# Sum rule for the degree of rate control

## Statement

A surface mechanism has $N$ reversible steps. Step $i$ has the forward rate constant $k_i$, the equilibrium constant $K_i$ and the reverse rate constant $k_i/K_i$. Let $r>0$ be the net rate of the overall reaction in a steady state. The degree of rate control of step $i$ is

$$X_i=\left(\frac{\partial\ln r}{\partial\ln k_i}\right)_{K_i,\;k_{j\ne i},\,K_{j\ne i},\;T,\;\text{gas}} .$$

The forward and reverse constants of step $i$ thus change by the same factor, while all other constants, the temperature and the gas composition at the surface stay fixed. Under the premises below,

$$\boxed{\;\sum_{i=1}^{N}X_i=1\;}$$

The sum runs over all steps of the mechanism, including those that lie off the main reaction path.

## Premises and notation

**1. Rate laws.** The state of the surface is given by $M$ coverages $\theta=(\theta_1,\dots,\theta_M)$, with empty sites counted as one of the species. The net rate of step $i$, in events per site and time, is

$$r_i=k_i f_i^+(\theta)-\frac{k_i}{K_i}f_i^-(\theta)=k_i\,\varphi_i(\theta),\qquad \varphi_i=f_i^+-\frac{f_i^-}{K_i}.$$

The functions $f_i^\pm$ are continuously differentiable. They may contain the fixed gas pressures, but they contain no rate constants. An irreversible step has $1/K_i=0$.

**2. Steady state.** Let $\nu_{si}$ be the number of species $s$ formed in one event of step $i$, negative if the species is consumed. Then

$$\sum_{i=1}^{N}\nu_{si}\,k_i\varphi_i(\theta)=0,\qquad s=1,\dots,M.$$

**3. Conserved quantities.** If the matrix $\nu$ has rank $\rho$, there are $M-\rho$ independent linear combinations of coverages that no step changes. The total number of sites is an example. Their values are fixed and do not depend on the rate constants.

**4. Regular steady state.** Take $\rho$ independent balances from premise 2 and the $M-\rho$ conservation conditions from premise 3. Together they are $M$ equations $G(\theta,k)=0$ for $M$ coverages. The matrix $J=\partial G/\partial\theta$ is invertible at the steady state considered.

**5. Overall rate.** The net rate is a fixed linear combination of step rates, $r=\sum_i w_i r_i$, and $r>0$. The weights $w_i$ contain no rate constants.

## Proof

**Step 1: the rate is a differentiable function of the rate constants.** The selected $\rho$ balances imply all the others, because the remaining rows of $\nu$ are linear combinations of the selected rows. The system $G=0$ is therefore equivalent to the steady state with its conserved quantities. Since $J$ is invertible, the implicit function theorem gives a neighbourhood of the chosen state in which $G(\theta,k)=0$ has one solution $\theta(k)$ for each $k$ close to the chosen values. This solution is continuously differentiable. Hence

$$r(k)=\sum_i w_i k_i\varphi_i(\theta(k))$$

is differentiable too, and the $X_i$ exist because $r>0$.

**Step 2: a common factor leaves the coverages unchanged.** Multiply every $k_i$ by the same number $\lambda>0$ and keep every $K_i$ fixed. At the old coverages the balances become

$$\sum_i\nu_{si}(\lambda k_i)\varphi_i(\theta)=\lambda\sum_i\nu_{si}k_i\varphi_i(\theta)=0 .$$

The conservation conditions contain no rate constants and remain satisfied. The old coverages therefore solve the new equations. For $\lambda$ close to 1 the solution in the neighbourhood of step 1 is unique, so

$$\theta(\lambda k)=\theta(k).$$

**Step 3: the net rate acquires the same factor.** Insertion into the expression for $r$ gives

$$r(\lambda k)=\sum_i w_i(\lambda k_i)\varphi_i(\theta(k))=\lambda\,r(k).$$

**Step 4: differentiation.** Differentiate both sides with respect to $\lambda$. The chain rule on the left gives $\sum_i k_i\,\partial r/\partial(\lambda k_i)$, and the right side gives $r(k)$. At $\lambda=1$,

$$\sum_{i=1}^{N}k_i\frac{\partial r}{\partial k_i}=r .$$

Division by $r$ turns each term into $\partial\ln r/\partial\ln k_i=X_i$, and the sum equals 1. $\blacksquare$

## Consequences

### Coverages

Differentiate $G(\theta(k),k)=0$ with respect to $\ln k_i$. Let $b_i$ be the column that holds $\nu_{si}$ in the rows of the selected balances and zero in the conservation rows. Since $\partial(k_i\varphi_i)/\partial\ln k_i=r_i$ at fixed coverages,

$$J\,\frac{\partial\theta}{\partial\ln k_i}=-\,b_i\,r_i .$$

Summation over $i$ gives $-\sum_i b_ir_i$ on the right, which vanishes in the steady state. Because $J$ is invertible,

$$\sum_{i=1}^{N}\frac{\partial\theta_s}{\partial\ln k_i}=0\qquad\text{for every } s.$$

### Steps with zero net rate

If $r_i=0$, the same equation gives $\partial\theta/\partial\ln k_i=0$. The derivative of the overall rate is

$$\frac{\partial r}{\partial\ln k_i}=w_ir_i+\sum_j w_jk_j\sum_s\frac{\partial\varphi_j}{\partial\theta_s}\frac{\partial\theta_s}{\partial\ln k_i}=0,$$

so $X_i=0$. A side reaction that has come to equilibrium in the steady state, such as reversible blocking of sites by a species that does not react further, contributes nothing to the sum, although it can lower $r$ through its equilibrium constant.

### Separate forward and reverse constants

Treat $k_i^+=k_i$ and $k_i^-=k_i/K_i$ as independent variables for reversible steps. At fixed $K_i$ one has $d\ln k_i^+=d\ln k_i^-=d\ln k_i$, and the chain rule gives

$$X_i=\frac{\partial\ln r}{\partial\ln k_i^+}+\frac{\partial\ln r}{\partial\ln k_i^-}.$$

The sum rule therefore contains both derivatives of every reversible step.

### Gas composition that responds to the reaction

Suppose that the partial pressures $p_g$ are unknowns, set by exchange with a feed of fixed pressures $p_g^{\rm in}$:

$$q\,(p_g^{\rm in}-p_g)+\beta_g\sum_i\nu_{gi}r_i=0 .$$

Here $q$ is the exchange rate constant and $\beta_g>0$ is a fixed factor that converts a surface rate into a rate of pressure change. Assume that the enlarged system of equations is again regular. Multiplying all $k_i$ and $q$ by $\lambda$ multiplies every rate balance by $\lambda$, so coverages and pressures stay the same and $r$ becomes $\lambda r$. Steps 3 and 4 then give

$$\sum_{i=1}^{N}X_i+X_q=1,\qquad X_q=\frac{\partial\ln r}{\partial\ln q},$$

where the $X_i$ are now taken at fixed feed and fixed $q$. For one irreversible step with $r=kp$ and $q(p^{\rm in}-p)=\beta r$, elimination of $p$ gives

$$r=\frac{kq\,p^{\rm in}}{q+\beta k},\qquad X_k=\frac{q}{q+\beta k},\qquad X_q=\frac{\beta k}{q+\beta k}.$$

The surface step alone has $X_k<1$. Fixed gas conditions at the surface are thus a premise of the boxed rule.

## Illustration: silicon deposition from SiH₄

### Model and steady rate

Consider a two-step model of film growth, where $*$ is an empty surface site:

1. $\mathrm{SiH_4(g)}+2*\;\rightleftharpoons\;\mathrm{Si(film)}+2\,\mathrm{H}*+\mathrm{H_2(g)}$
2. $2\,\mathrm{H}*\;\rightleftharpoons\;2*+\mathrm{H_2(g)}$

Their sum is $\mathrm{SiH_4}\to\mathrm{Si}+2\,\mathrm{H_2}$. The model assumes mass-action rates with randomly distributed hydrogen, unit activity of the film and a site density that growth leaves unchanged. With hydrogen coverage $\theta$, empty fraction $1-\theta$ and pressures $p_S$ of SiH₄ and $p_H$ of H₂,

$$r_1=A_1(1-\theta)^2-B_1\theta^2,\qquad r_2=A_2\theta^2-B_2(1-\theta)^2,$$

$$A_1=k_1p_S,\quad B_1=\frac{k_1p_H}{K_1},\quad A_2=k_2,\quad B_2=\frac{k_2p_H}{K_2}.$$

Each event of step 1 adds two hydrogen atoms to the surface and each event of step 2 removes two, so the steady state requires $r_1=r_2=r$. With $y=\theta/(1-\theta)$ this condition reads $A_1+B_2=(A_2+B_1)y^2$, hence

$$y=\sqrt{\frac{A_1+B_2}{A_2+B_1}},\qquad \theta=\frac{y}{1+y}.$$

The state is regular, because

$$\frac{d(r_1-r_2)}{d\theta}=-2(A_1+B_2)(1-\theta)-2(A_2+B_1)\theta<0 .$$

Since $1-\theta=1/(1+y)$, insertion of $y^2$ into $r_1=(A_1-B_1y^2)/(1+y)^2$ gives

$$r=\frac{A_1A_2-B_1B_2}{(A_2+B_1)(1+y)^2}.$$

The net rate is positive if $A_1A_2>B_1B_2$, which is the condition $K_1K_2>p_H^2/p_S$.

### The two degrees of rate control

At fixed $K_1$ and $K_2$, the constant $k_1$ multiplies $A_1$ and $B_1$, and $k_2$ multiplies $A_2$ and $B_2$. The numerator of $r$ is proportional to $k_1k_2$, so it contributes 1 to each logarithmic derivative. For the last factor, $d\ln(1+y)^2=2\theta\,d\ln y=\theta\,d\ln y^2$. Therefore

$$d\ln r=d\ln(k_1k_2)-(1-\theta)\,d\ln(A_2+B_1)-\theta\,d\ln(A_1+B_2).$$

Differentiation with respect to $\ln k_1$ and $\ln k_2$ gives

$$X_1=1-(1-\theta)\frac{B_1}{A_2+B_1}-\theta\frac{A_1}{A_1+B_2},$$

$$X_2=1-(1-\theta)\frac{A_2}{A_2+B_1}-\theta\frac{B_2}{A_1+B_2}.$$

Their sum is $2-(1-\theta)-\theta=1$, in agreement with the general rule. If both steps are irreversible, $B_1=B_2=0$ and the expressions reduce to $X_1=1-\theta$ and $X_2=\theta$.

### Numbers at 800 K

The gas has the surface temperature, with $p_S=$ 1 Pa and $p_H=$ 10 Pa. The adsorption constant follows from the collision flux of an ideal gas,

$$k_1=\frac{s_0}{n_s\sqrt{2\pi m k_BT}},$$

with molecular mass $m=$ 32.12 amu, an assumed reaction probability on the empty surface $s_0=$ 10⁻⁴ and an assumed site density $n_s=$ 6.8 × 10¹⁴ $\mathrm{cm^{-2}}$. Hydrogen removal follows

$$k_2=\nu_0\,e^{-E/(k_BT)}$$

with an assumed prefactor $\nu_0=$ 10¹⁵ $\mathrm{s^{-1}}$ and an assumed activation energy $E=$ 2.4 eV. The assumed equilibrium constants are $K_1=$ 10¹⁰ and $K_2=$ 50 Pa. The results belong to this model.

| Quantity | Value |
|---|---|
| $A_1$ | 0.242 $\mathrm{s^{-1}}$ |
| $B_1$ | 2.42 × 10⁻¹⁰ $\mathrm{s^{-1}}$ |
| $A_2$ | 0.760 $\mathrm{s^{-1}}$ |
| $B_2$ | 0.152 $\mathrm{s^{-1}}$ |
| Hydrogen coverage $\theta$ | 0.419 |
| Net rate $r$ per site | 0.0817 $\mathrm{s^{-1}}$ |
| $X_1$, adsorption | 0.743 |
| $X_2$, hydrogen removal | 0.257 |
| $X_1+X_2$ | 1 |

Adsorption has the larger degree of rate control in this model. To first order, a 1 % increase of both constants of step 1 raises the net rate by 0.743 %, and the same change in step 2 raises it by 0.257 %. Changing both steps together raises the rate by 1 %, as the sum rule requires.

The plot below shows $X_1$, $X_2$ and their sum against the SiH₄ pressure $p_S$, with the temperature fixed at 800 K, $p_H$ at 10 Pa and $k_1$, $k_2$, $K_1$ and $K_2$ at the values used above. As $p_S$ rises, rate control passes from adsorption to hydrogen removal, and the two curves cross at a pressure above that of the example. The sum stays at 1 throughout.

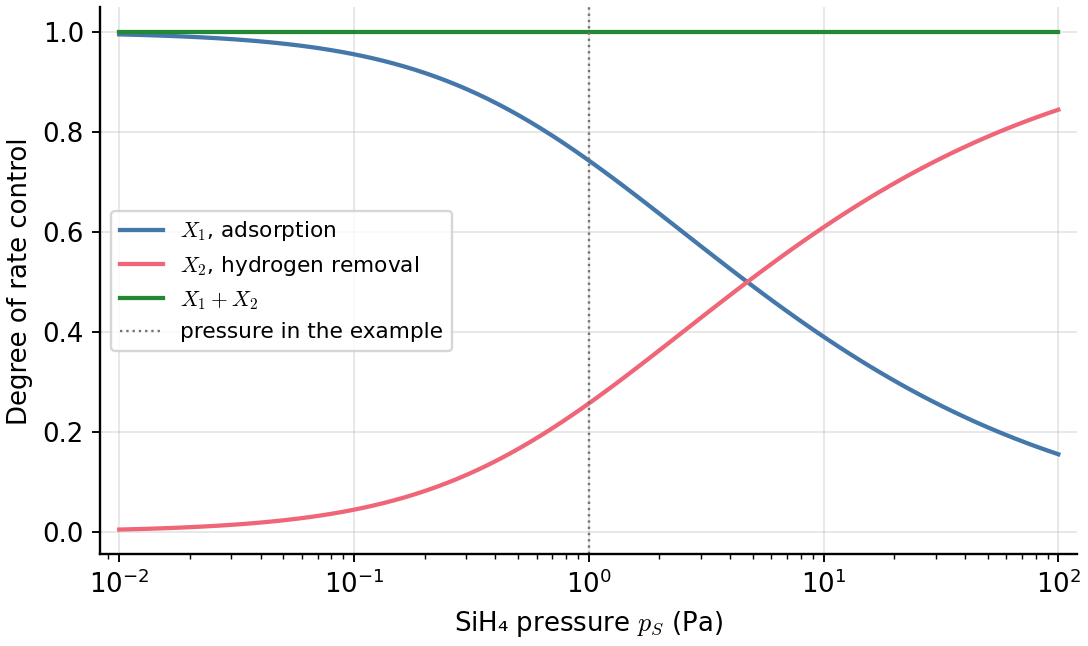

